The shape equation of a fluid film and the elastic constants of microemulsion droplets

A surfactant film around a water droplet in decane is modelled as a smooth closed surface with area A, enclosed volume V and free energy

F = (k/2) ∮ (2H + c₀)² dA + σA + pV.   (1)

Here k > 0 is the bending modulus, c₀ the spontaneous curvature, σ the cost of unit area and p the outer minus the inner pressure; all four are constants. With position r and outward unit normal n, define g_ij = ∂_i r·∂_j r and b_ij = n·∂_i∂_j r. The mean curvature H is half the trace of b_i^j and the Gaussian curvature K is its determinant, so a sphere of radius R has H = −1/R and K = 1/R².

A further term k̄ ∮ K dA, with Gaussian modulus k̄, equals 4πk̄ for spherical topology by the Gauss–Bonnet theorem. It does not change under smooth deformations and is added when the total energy of a droplet is needed. We shall infer k, c₀ and σ from data on the droplets and the flat film, and k̄ from these together with an assumed droplet energy.

The shape equation

Displace the surface by ψn. To first order in ψ, Weingarten's relation ∂_i n = −b_i^j ∂_j r gives

δg_ij = −2ψ b_ij,   δb_ij = ∇_i∇_j ψ − ψ b_i^m b_mj,

where ∇_i is the covariant derivative on the surface. Since b_ij b^ij = 2(2H² − K),

δ(dA) = −2Hψ dA,   δV = ∮ ψ dA,   δH = ½∇²ψ + (2H² − K)ψ,   (2)

with ∇² the surface Laplacian. Therefore

δF = ∮ [k(2H + c₀)(∇²ψ + 2(2H² − K)ψ) − kH(2H + c₀)²ψ − 2σHψ + pψ] dA.

Two integrations by parts move ∇² from ψ to H, without boundary terms on a closed surface. Then δF = ∮ Eψ dA, and stationarity for every ψ requires the Helfrich–Willmore shape equation

E ≡ p − 2σH + k(2H + c₀)[2(H² − K) − c₀H] + 2k∇²H = 0.   (3)

The same condition holds for an open film varied over a bounded patch. Multiplying out gives

E = p − 2γH − 2kc₀K + 4kH(H² − K) + 2k∇²H,   γ = σ + kc₀²/2.   (4)

By (1), γ is the energy per unit area of a flat film, that is, its interfacial tension.

For c₀ = σ = p = 0 every sphere solves (4) and has F = 8πk. For a torus with tube radius a and centre-line radius ρa, ρ > 1, let θ be the angle round the tube, measured from the outer equator, and put h = ρ + cos θ. Then

H = −(ρ + 2 cos θ)/(2ah),   K = cos θ/(a²h),

H² − K = ρ²/(4a²h²),   ∇²H = ρ(1 + ρ cos θ)/(2a³h³).

At c₀ = σ = p = 0 these give E = kρ(2 − ρ²)/(2a³h³), which vanishes for ρ = √2. With dA = 2πa²h dθ and ∮ K dA = 0, the energy is 2k ∮ (H² − K) dA = 2π²kρ²/√(ρ² − 1), so the stationary torus has F = 4π²k.

The forward problem

Let non-interacting droplets coexist with an excess water phase, separated from the decane by a flat film. Gravity is left out, and the droplets and the flat film share the same k, c₀, σ and p. For the flat film H = K = 0, so (4) requires p = 0. For a sphere it then gives

γR = kc₀.   (5)

Deform this sphere by ψ = R Σ u_lm Y_lm, with real spherical harmonics orthonormal on the unit sphere. For one harmonic, (2) gives δH = −(l − 1)(l + 2)ψ/(2R²). The quantity H² − K is a quarter of the squared difference of the principal curvatures and is thus of second order, so δK = −2δH/R. Linearising (4),

δE = [−2γ + 4kc₀/R − 2k l(l + 1)/R²] δH.

The second-order energy is ½ ∮ ψ δE dA = ½ Σ λ_l u_lm². With (5),

λ_l = (l − 1)(l + 2)[k l(l + 1) − γR²].   (6)

The l = 1 modes are translations and cost nothing. The others are stable if 0 < γR² < 6k.

We keep the energy to this order and apply classical equipartition, ⟨u_lm²⟩ = k_BT/λ_l. The variance w of each l = 2 amplitude and the relative standard deviation s of the radius, for which s² = ⟨u₀₀²⟩/(4π), are then

w = k_BT/[4(6k − γR²)],   s² = k_BT/(8πγR²).   (7)

The total energy of the undeformed droplet is

G = 4π(γR² − 2kc₀R + 2k + k̄) = 4π(2k + k̄ − γR²).   (8)

Data and inversion

The following data are made for the exercise and describe no real surfactant. They refer to T = 298 K, taken as error-free, and carry independent standard errors:

mean droplet radius: R = 8.0 ± 0.2 nm
tension of the flat film: γ = 0.12 ± 0.01 mN/m
variance of an l = 2 amplitude: w = 0.032 ± 0.003
relative spread of radii: s = 0.15 ± 0.01

By (5), R and γ fix the product kc₀. The spread s depends on the same two quantities, so w is needed to separate k from c₀. Define

X = γR²,   Z = k_BT/(4w),   f = X/(X + Z).

Equations (4), (5), (7) and (8) then give

k = (X + Z)/6,   c₀ = 6f/R,   σ = γ(1 − 3f),   k̄ = (2X − Z)/3 + G/(4π).   (9)

The modulus k̄ is absent from (5) and (7), so the four data do not determine it without G. We take G = (5 ± 2) k_BT as an assumed parameter with an independent error; the value of k̄ is the model's and rests on this assumption.

The data give X = 1.87 k_BT, Z = 7.81 k_BT and f = 0.193, and hence

k = 1.61 k_BT,   c₀ = 0.145 nm⁻¹,   σ = 0.051 mN/m,   k̄ = -0.96 k_BT.

The stability condition holds because 6k − γR² = Z is positive. The bending term of (1) vanishes at the radius 2/c₀ = 13.8 nm. The droplets are smaller than this, as (5) requires for σ > 0 when it is written as R = 2kc₀/(kc₀² + 2σ).

Propagation of errors

Let ε_γ, ε_R and ε_w be the relative errors of the three data used, and work to first order in them. Then δX/X = ε_γ + 2ε_R, δZ/Z = −ε_w and δf = f(1 − f)(ε_γ + 2ε_R + ε_w). Differentiating (9),

δk/k = f(ε_γ + 2ε_R) − (1 − f)ε_w,

δc₀/c₀ = (1 − f)(ε_γ + ε_w) + (1 − 2f)ε_R,

δσ/γ = (1 − 3f)ε_γ − 3f(1 − f)(ε_γ + 2ε_R + ε_w),

δk̄ = (2X/3)(ε_γ + 2ε_R) + (Z/3)ε_w + δG/(4π).

The table lists the shift caused by raising each input by one standard error. Independent shifts add in quadrature to give the last column.

Quantity | from γ | from R | from w | from G | standard error
δk/k (%) | 1.6 | 1.0 | -7.6 | 0 | 7.8
δc₀/c₀ (%) | 6.7 | 1.5 | 7.6 | 0 | 10.2
δσ/γ (%) | -0.4 | -2.3 | -4.4 | 0 | 5.0
δk̄/(k_BT) | 0.10 | 0.06 | 0.24 | 0.16 | 0.32

The inferred parameters are thus

k = (1.61 ± 0.13) k_BT,
c₀ = 0.145 ± 0.015 nm⁻¹,
σ = 0.051 ± 0.006 mN/m,
k̄ = (-0.96 ± 0.32) k_BT.

In every row w makes the largest contribution. Halving its error would reduce the relative error of k to 4.2%, whereas removing the errors of R and γ altogether would leave 7.6%.

An error in w moves k and c₀ in opposite directions, because their product is fixed by (5). Their correlation coefficient is the sum of the products of corresponding shifts in the first two rows, divided by the two standard errors, and equals -0.56.

The crossing that fixes k and c₀ slides along the falling curve kc₀ = γR towards smaller k and larger c₀ as w grows. The rising curves are c₀ = (6 − Z/k)/R, which follows from (5) and (7), drawn for w = 0.032 and for one standard error, 0.003, to either side. The radius R = 8.0 nm and the tension γ = 0.12 mN/m are held fixed.

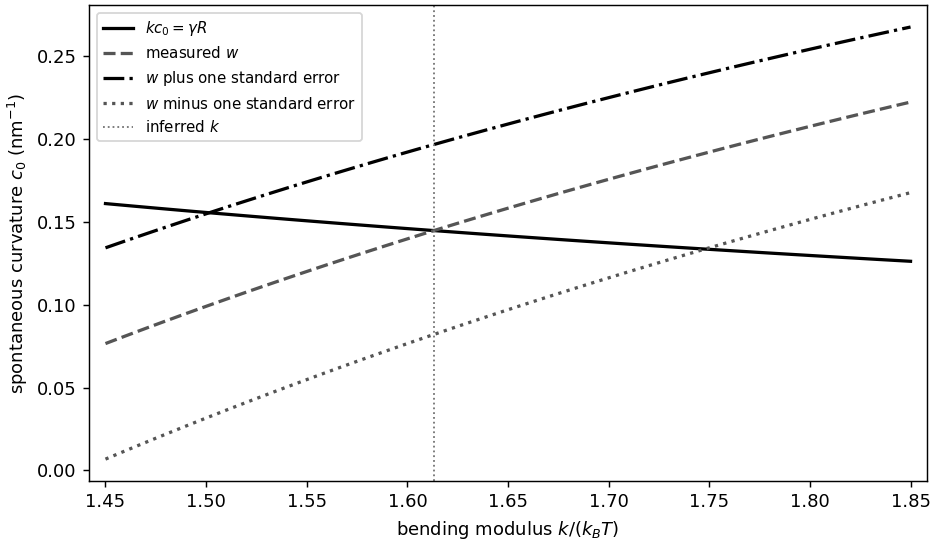

The spread s was not used in the inversion and so tests the model. Equation (7) predicts s = 0.146, and δs/s = −(ε_γ + 2ε_R)/2 gives this prediction a standard error of 0.007. The datum 0.15 ± 0.01 differs from it by 0.33 times the combined standard error, so the four data are consistent with the model.